# Appendix: Coma variances of a KrF lens inferred from its compensated wavefronts

## A.1 Model and conventions

A model projection lens for the KrF wavelength $\lambda$ = 248 nm is built in many copies, each with its own random coma. Two of its elements, A and B, can be decentred to compensate this coma. The problem is to infer the variances of the individual coma terms from the rms wavefront errors left at successive stages of compensation, and to find the uncertainties of these variances.

The wavefront $W(\rho,\theta)$ is the optical path difference at the axial field point, over a circular pupil of unit radius, with piston and tilt removed. It is expanded in $M$ modes that are orthonormal under the uniform pupil average $\pi^{-1}\int_0^{2\pi}\int_0^1(\dots)\,\rho\,d\rho\,d\theta$. If the column $a$ holds the coefficients, the pupil mean square of $W$ is $a^{T}a$. The rms of a set of lenses means the square root of the average of $a^{T}a$ over the set.

The model retains $M=6$ Zernike coma modes, $\sqrt{2(n+1)}\,R_n^1(\rho)\cos\theta$ and $\sqrt{2(n+1)}\,R_n^1(\rho)\sin\theta$, with

$$R_3^1=3\rho^3-2\rho,\qquad R_5^1=10\rho^5-12\rho^3+3\rho,\qquad R_7^1=35\rho^7-60\rho^5+30\rho^3-4\rho .$$

The index $k=1,2,3$ labels the radial orders $n=3,5,7$. The six coefficients of an uncompensated lens are taken to be independent Gaussian variables of zero mean, with the same variance $v_k=\sigma_k^2$ for the cosine and sine modes of one order. Different lenses are independent. The unknowns are $v_1$, $v_2$ and $v_3$.

## A.2 Residual after least-squares compensation

Consider first any $M$, and random coefficients of zero mean and covariance $C=\langle aa^{T}\rangle$. Let $p$ adjusters with settings $u$ change the coefficients linearly to $a+Su$. The adjusters are independent, meaning that the $M\times p$ sensitivity matrix $S$ has rank $p$. We suppose that $a$ is known without error for each lens, and that the adjusters have neither range limits nor setting errors. Define

$$S^{+}=(S^{T}S)^{-1}S^{T},\qquad Q=SS^{+},\qquad P=I-Q. \tag{A1}$$

The matrix $Q$ is symmetric and obeys $Q^2=Q$ and $QS=S$. It is therefore the orthogonal projector onto the wavefronts that the adjusters can produce, and $PS=0$. The two parts of $a+Su=Pa+(Qa+Su)$ are orthogonal, so

$$|a+Su|^2=a^{T}Pa+|Qa+Su|^2 .$$

The last term vanishes for $u=-S^{+}a$, which is thus the optimal setting and leaves the mean square $a^{T}Pa$. Averaging $a^{T}Pa=\operatorname{tr}(Paa^{T})$ over the population gives

$$\langle a^{T}Pa\rangle=\operatorname{tr}[(I-Q)C]. \tag{A2}$$

By the cyclic property of the trace, $\operatorname{tr}Q=\operatorname{tr}[(S^{T}S)^{-1}S^{T}S]=p$. For uncorrelated modes of equal variance, $C=\sigma^2I$, the residual mean square is then $(M-p)\sigma^2$, and

$$\frac{\text{rms after compensation}}{\text{rms before compensation}}=\sqrt{1-\frac{p}{M}} . \tag{A3}$$

For unequal variances, Eq. (A2) weights each variance with a diagonal element of $P$. Different sets of adjusters give different weights, and the inversion rests on this difference.

## A.3 The data

The nominal lens is rotationally symmetric. On axis, a wavefront change that is linear in a decentre $(d_x,d_y)$ therefore has the form $f(\rho)(d_x\cos\theta+d_y\sin\theta)$. A decentre along $x$ acts on the cosine modes, and a decentre along $y$ acts on the sine modes with the same three sensitivities. We take $f$ to be a combination of the three retained polynomials and assume the following sensitivities for the model lens, in nm of coefficient per µm of decentre.

| Element | $n=3$ | $n=5$ | $n=7$ |
|---|---|---|---|
| A, column $s_A$ | 2.0 | 0.8 | 0.2 |
| B, column $s_B$ | 0.5 | 1.5 | 0.7 |

Each of $N$ = 100 lenses is evaluated at three stages: uncompensated ($j=0$), with element A optimally decentred ($j=1$), and with A and B optimized jointly ($j=2$). Each element supplies two adjusters, so $p=2j$. The record consists of the rms $w_j$ of the $N$ lenses at each stage. The values below were made for this exercise and are rounded to a step $q$ = 0.1 nm.

| Stage $j$ | Elements used | $p$ | $w_j$ (nm) | $w_j/w_0$ | $\sqrt{1-p/M}$ |
|---|---|---|---|---|---|
| 0 | none | 0 | 9.8 | 1 | 1 |
| 1 | A | 2 | 5.4 | 0.55 | 0.82 |
| 2 | A and B | 4 | 2.8 | 0.29 | 0.58 |

Both ratios lie below the values that Eq. (A3) gives for equal variances.

## A.4 Inversion

The matrices $S$ and $C$ each consist of two identical blocks, one for the cosine and one for the sine modes. The covariance block is $V=\operatorname{diag}(v_1,v_2,v_3)$. The sensitivity blocks are $S_1=s_A$ and $S_2=(s_A\;\,s_B)$, and the corresponding $3\times3$ residual projectors are

$$P_0=I,\qquad P_1=I-\frac{s_As_A^{T}}{s_A^{T}s_A},\qquad P_2=\frac{gg^{T}}{g^{T}g},\qquad g=s_A\times s_B .$$

The form of $P_2$ follows because $g$ spans the directions orthogonal to both sensitivity columns.

Introduce the mean square per block, $t_j=w_j^2/2$. Its three observed values are 48.02, 14.58 and 3.92 nm². By Eq. (A2) its expectation is

$$\langle t_j\rangle=\operatorname{tr}(P_jV)=\sum_k H_{jk}v_k,\qquad H_{jk}=(P_j)_{kk}. \tag{A4}$$

The assumed sensitivities give

$$H=\begin{pmatrix}1&1&1\\ 0.1453&0.8632&0.9915\\ 0.0079&0.1984&0.7937\end{pmatrix}.$$

The determinant is 0.403, so the three stages determine the three variances uniquely. With $G=H^{-1}$ the estimate is

$$\hat v=Gt,\qquad G=\begin{pmatrix}1.212&-1.477&0.318\\ -0.267&1.950&-2.100\\ 0.055&-0.473&1.782\end{pmatrix}. \tag{A5}$$

For unrounded data and correct sensitivities it is unbiased, since $\langle\hat v\rangle=GHv=v$. The data yield $\hat v_1$ = 37.9 nm², $\hat v_2$ = 7.4 nm² and $\hat v_3$ = 2.7 nm². All three are positive and hence admissible as variances.

## A.5 Propagation of errors

Equation (A5) is linear in $t$, so errors in $t$ with covariance $\Sigma$ produce

$$\operatorname{Cov}(\hat v)=G\,\Sigma\,G^{T}. \tag{A6}$$

We include three sources, taken to be independent: the finite sample, the rounding, and errors in the sensitivities. Their covariances add, $\Sigma=\Sigma^{\mathrm{sam}}+\Sigma^{\mathrm{rnd}}+\Sigma^{\mathrm{sen}}$. Numerical values are evaluated with $\hat v$ in place of $v$.

### Finite sample

The $N$ lenses provide $2N$ independent three-component columns $b$, each of covariance $V$, and $t_j$ is the average of $b^{T}P_jb$ over them. For Gaussian variables of zero mean, Isserlis' theorem states

$$\langle b_kb_lb_mb_r\rangle=V_{kl}V_{mr}+V_{km}V_{lr}+V_{kr}V_{lm}.$$

Contract this with symmetric matrices $X_{kl}$ and $Y_{mr}$. The first term gives the product of the means, and the other two are equal, so

$$\operatorname{Cov}(b^{T}Xb,\;b^{T}Yb)=2\operatorname{tr}(XVYV).$$

Averaging over $2N$ columns divides this covariance by $2N$:

$$\Sigma^{\mathrm{sam}}_{ij}=\frac1N\operatorname{tr}(P_iVP_jV). \tag{A7}$$

With $\delta t_j=w_j\,\delta w_j$ to first order, the sampling uncertainties of $w_0$, $w_1$ and $w_2$ are 0.40, 0.22 and 0.14 nm. The stages share the same lenses, and their errors are correlated. The correlation coefficients are 0.56 for stages 0 and 1, 0.50 for stages 1 and 2, and 0.19 for stages 0 and 2.

To resolve the sampling error of a single variance, write $\hat v_k$ as the average of $b^{T}L_kb$, where $L_k=\sum_jG_{kj}P_j$. The diagonal elements of this matrix are $(L_k)_{ll}=(GH)_{kl}=\delta_{kl}$. The same covariance formula then gives

$$\operatorname{Var}_{\mathrm{sam}}(\hat v_k)=\frac1N\Big[v_k^2+2\sum_{l<m}(L_k)_{lm}^2\,v_lv_m\Big]. \tag{A8}$$

The first term, $v_k^2/N$, is the variance that would result from recording the $2N$ coefficients of order $k$ and averaging their squares. The second term cannot be negative and measures what is lost by keeping the three rms values instead. It raises the standard deviations of $\hat v_1$, $\hat v_2$ and $\hat v_3$ by factors of 1.05, 2.31 and 2.27.

### Rounding

We model the rounding errors of the $w_j$ as independent and uniform between $-q/2$ and $q/2$, so that each has variance $q^2/12$. To first order,

$$\Sigma^{\mathrm{rnd}}_{ij}=\frac{q^2w_j^2}{12}\,\delta_{ij}. \tag{A9}$$

### Sensitivities

Suppose that the lenses were compensated with their true sensitivities, while the inversion uses values that are in error by $\delta S$. We work to first order in $\delta S$. Varying $PS=0$ and multiplying on the right by $S^{+}$ gives $\delta P\,Q=-P\,\delta S\,S^{+}$. Varying $P^2=P$ gives $\delta P\,P=Q\,\delta P$, which is the transpose of $\delta P\,Q$. Since $P+Q=I$, the sum of the two is

$$\delta P=-P\,\delta S\,S^{+}-(P\,\delta S\,S^{+})^{T}.$$

At fixed $V$, the prediction (A4) for stage $j$ therefore changes by

$$(\delta H\,v)_j=\operatorname{tr}(D_j^{T}\delta S),\qquad D_j=-2P_jV(S_j^{+})^{T}. \tag{A10}$$

Here $\delta S$ is the $3\times2$ error of $(s_A\;\,s_B)$, the matrix $D_1$ is completed by a zero second column, and $D_0=0$. The data are unchanged, so $H\,\delta\hat v+\delta H\,v=0$ and $\delta\hat v=-G\,\delta H\,v$. A sensitivity error thus acts as a data error $-\operatorname{tr}(D_j^{T}\delta S)$. For independent errors of the six entries, each with standard deviation $\epsilon$,

$$\Sigma^{\mathrm{sen}}_{ij}=\epsilon^2\operatorname{tr}(D_i^{T}D_j). \tag{A11}$$

We assume $\epsilon$ = 0.02 nm per µm.

The number of lenses $N$ affects only the first of the three sources, as the figure shows by plotting the total relative uncertainty of each $\hat v_k$ from Eq. (A6) at fixed $w_j$, $q$ and $\epsilon$, together with the sampling error $1/\sqrt{N}$ that would result from recording the coefficients themselves. The uncertainties first fall as $N^{-1/2}$ and then level off at 1.3%, 7.6% and 10% for $n=3$, 5 and 7, the floors set by rounding and by the sensitivities. The sampling error drops to this floor near $N$ = 6100, 930 and 510, respectively, well above the present 100 lenses.

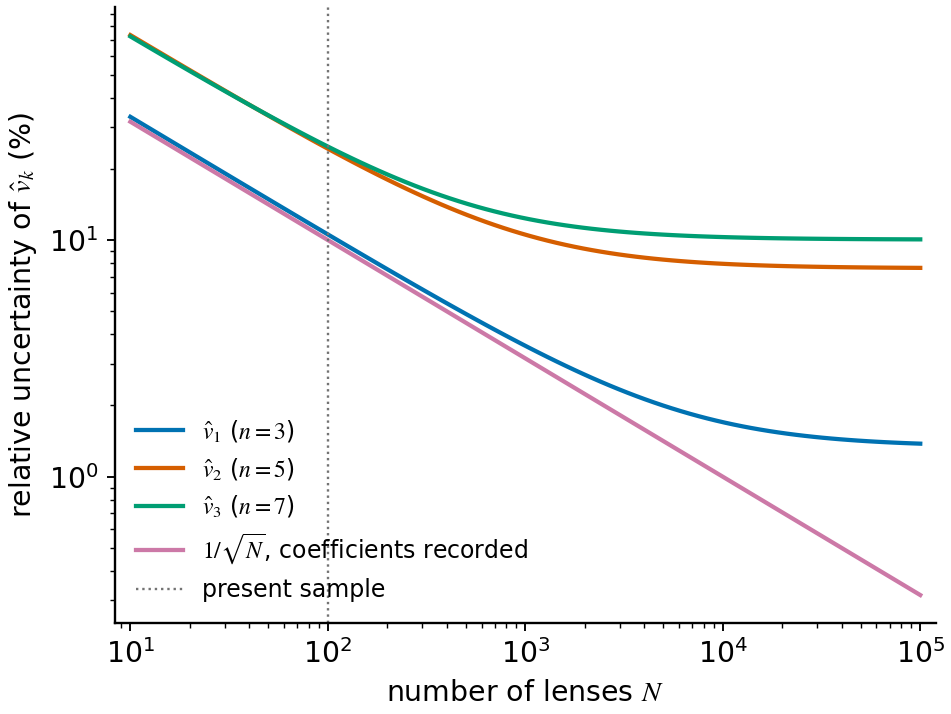

### Error budget

Inserting Eqs. (A7), (A9) and (A11) into Eq. (A6) gives the following standard uncertainties. All entries other than $n$ are in nm².

| $n$ | $\hat v_k$ | Sample | Rounding | Sensitivities | Total |
|---|---|---|---|---|---|
| 3 | 37.91 | 3.97 | 0.41 | 0.29 | 4.01 |
| 5 | 7.39 | 1.71 | 0.36 | 0.43 | 1.80 |
| 7 | 2.71 | 0.62 | 0.16 | 0.22 | 0.67 |

For each order, the finite sample contributes more to the squared uncertainty than the other two sources together. With $\delta\sigma_k=\delta v_k/(2\sigma_k)$ to first order, the inferred standard deviations of the model's coma coefficients are:

| $n$ | $\sigma_k$ (nm) | $\sigma_k$ (thousandths of $\lambda$) |
|---|---|---|
| 3 | 6.16 ± 0.33 | 24.8 ± 1.3 |
| 5 | 2.72 ± 0.33 | 11.0 ± 1.3 |
| 7 | 1.65 ± 0.20 | 6.6 ± 0.8 |

## A.6 Consequences

**Test of equal variances.** If $V=\sigma^2I$, the contrast $\Delta=t_1-\tfrac23t_0$ has zero mean whatever the direction of $s_A$. The matrix $P_1-\tfrac23I$ has eigenvalues $\tfrac13$, $\tfrac13$ and $-\tfrac23$, so Eq. (A7) gives $\Delta$ the sampling variance $2\sigma^4/(3N)$. With $\sigma^2$ estimated as $t_0/3$, the standard deviation is 1.3 nm². The observed contrast is -17.4 nm², which is 13 standard deviations from zero. The data thus reject the premise of Eq. (A3).

**Prediction for element B alone.** Let $\eta$ be the column of diagonal elements of $I-s_Bs_B^{T}/(s_B^{T}s_B)$. Compensation with B alone leaves the population rms $w_B=(2\eta^{T}\hat v)^{1/2}$, with the first-order uncertainty $[\eta^{T}\operatorname{Cov}(\hat v)\,\eta]^{1/2}/w_B$. The result is 8.81 ± 0.41 nm, or a fraction 0.90 of the uncompensated rms. This fraction lies above the equal-variance value for $p=2$, whereas that of element A lies below it. The difference arises because A removes a fraction 0.85 of the largest variance, $v_1$, and B removes a fraction 0.08.

**Best choice of sensitivities.** Within one block, the diagonal elements of the projector $Q$ for $j$ elements lie between 0 and 1 and sum to $j$. Hence $\operatorname{tr}(QV)$ cannot exceed the sum of the $j$ largest variances, and it reaches this sum when the sensitivity columns span the corresponding modes. Since $\hat v_1>\hat v_2>\hat v_3$, the smallest attainable rms is estimated as $[2(\hat v_2+\hat v_3)]^{1/2}$ = 4.50 ± 0.33 nm for one element and $(2\hat v_3)^{1/2}$ = 2.33 ± 0.29 nm for two. The recorded values are 5.4 and 2.8 nm.

**Dependence on the premise of uncorrelated orders.** If $V$ has off-diagonal elements, Eq. (A2) still holds, and the expectation of the estimate becomes

$$\langle\hat v_k\rangle=\operatorname{tr}(L_kV)=v_k+2\sum_{l<m}(L_k)_{lm}V_{lm}. \tag{A12}$$

An assumed covariance $V_{12}$ = 2 nm² between the orders 3 and 5 shifts the three estimates by 1.97, -2.33 and 0.36 nm². The shift of $\hat v_2$ exceeds its total uncertainty in magnitude and does not decrease with $N$. Because $H$ is invertible, a diagonal $V$ reproduces the three data with no misfit that could reveal such a covariance. The inferred variances and their uncertainties are therefore conditional on the independence of the radial orders laid down in Section A.1.